# Edge radius and ionisation coefficient from two breakdown voltages

**Data.** Made for this exercise and rounded, for a model 4H-SiC diode with an aluminium-implanted p-side. Voltages are full junction drops, built-in voltage included. Errors are independent standard errors.

| quantity | value | error |
|---|---|---|
| plane breakdown $V_p$ (V) | 1600 | 10 |
| unterminated-edge breakdown $V_c$ (V) | 410 | 5 |
| drift doping $N$ (cm⁻³) | 10¹⁶ | 3 × 10¹⁴ |

**Find** the edge radius $r$ and the coefficient $A$.

**Model.**
- One-sided junction, uniform $N$, drift layer thicker than the depletion region.
- Permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, with assumed $\varepsilon_r$ = 10.
- Both carriers ionise at the rate $AE^7$; breakdown means $\int AE^7\,dx=1$.
- The edge is a cylinder with $r<W$, where $W$ is the plane depletion width at breakdown.

## Plane junction gives $A$

The field falls linearly from $E_p=qNW/\varepsilon$, so
$$V_p=\frac{qNW^2}{2\varepsilon},\qquad \frac{AE_p^7W}{8}=1,\qquad A=\frac{\varepsilon^3}{2q^3N^3V_p^4}.$$

## Cylindrical edge gives $r$

Gauss's law, with depletion ending at radius $\rho_d$:
$$E(\rho)=\frac{qN}{2\varepsilon}\,\frac{\rho_d^2-\rho^2}{\rho},\qquad E_c=E(r).$$

In the ionisation integral alone, replace $E$ by $E_cr/\rho$ and integrate from $r$ to infinity: $AE_c^7r/6=1$. Divide by the plane condition, with $h=r/W$:
$$\eta=\frac{E_c}{E_p}=\left(\frac{3}{4h}\right)^{1/7},\qquad \rho_d^2=r^2+2rW\eta.$$

Integrating the full $E(\rho)$ from $r$ to $\rho_d$ and dividing by $V_p$:
$$\boxed{\frac{V_c}{V_p}=F(h)=\tfrac12(h^2+2h\eta)\ln\!\left(1+\frac{2\eta}{h}\right)-h\eta}$$

**One root.** With $t=2\eta/h$,
$$h\frac{dF}{dh}=h^2g(t),\qquad g=\left(1+\tfrac{3t}{7}\right)\ln(1+t)-t,\qquad g''=\frac{3t-1}{7(1+t)^2}.$$
For $h\le1$, $t\ge2(3/4)^{1/7}>3/2$. Both $g$ and $g'$ are positive at $t=3/2$, and $g''>0$ beyond it. Hence $F$ increases on $0<h\le1$, and the data fix one $h$.

The curve rises throughout and meets the measured ratio $V_c/V_p$ = 0.256 only once, at $h$ = 0.0603. Plotted is the boxed $F(h)$ against $h=r/W$ on a logarithmic axis; within the model no other parameter enters the curve.

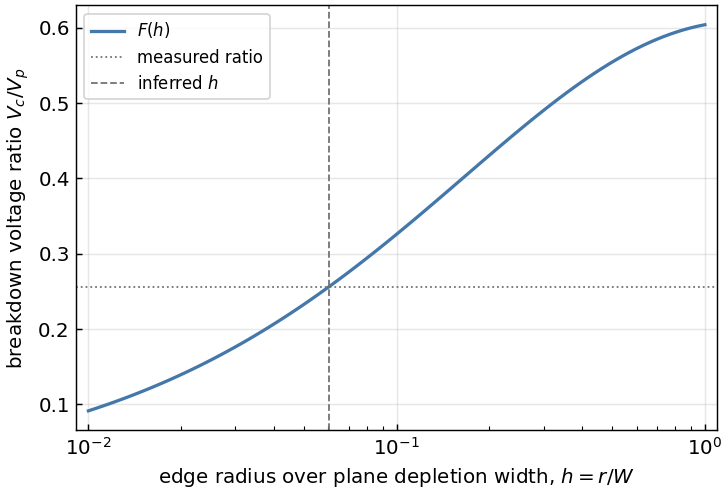

## Errors

Let $s=d\ln F/d\ln h=h^2g/F$. Then $\delta\ln h=(\delta\ln V_c-\delta\ln V_p)/s$. Since $r=hW$ and $W\propto(V_p/N)^{1/2}$,
$$\delta\ln r=\frac1s\,\delta\ln V_c+\left(\frac12-\frac1s\right)\delta\ln V_p-\frac12\,\delta\ln N,$$
$$\delta\ln A=-4\,\delta\ln V_p-3\,\delta\ln N.$$
Independent terms add in squares, to first order.

## Solution

- $W$ = 13.3 µm and $E_p$ = 2.41 MV/cm.
- $V_c/V_p$ = 0.256 gives $h$ = 0.0603 and $s$ = 0.503.
- **$r$ = 0.802 µm**, relative error 3.0 %.
- **$A$ = 1.29 × 10⁻⁴¹ cm⁶/V⁷**, relative error 9.3 %.

Both values are the model's: at fixed data $r\propto\varepsilon_r^{1/2}$ and $A\propto\varepsilon_r^3$, and the quoted errors hold $\varepsilon_r$ fixed.

**Check of the replaced field.** Since $\rho_d^2-\rho^2\le\rho_d^2-r^2$ for $r\le\rho\le\rho_d$, the replacement overcounts ionisation. At the inferred $r$ and $A$ and the measured $V_c$, the full field gives an ionisation integral of 0.934 instead of 1.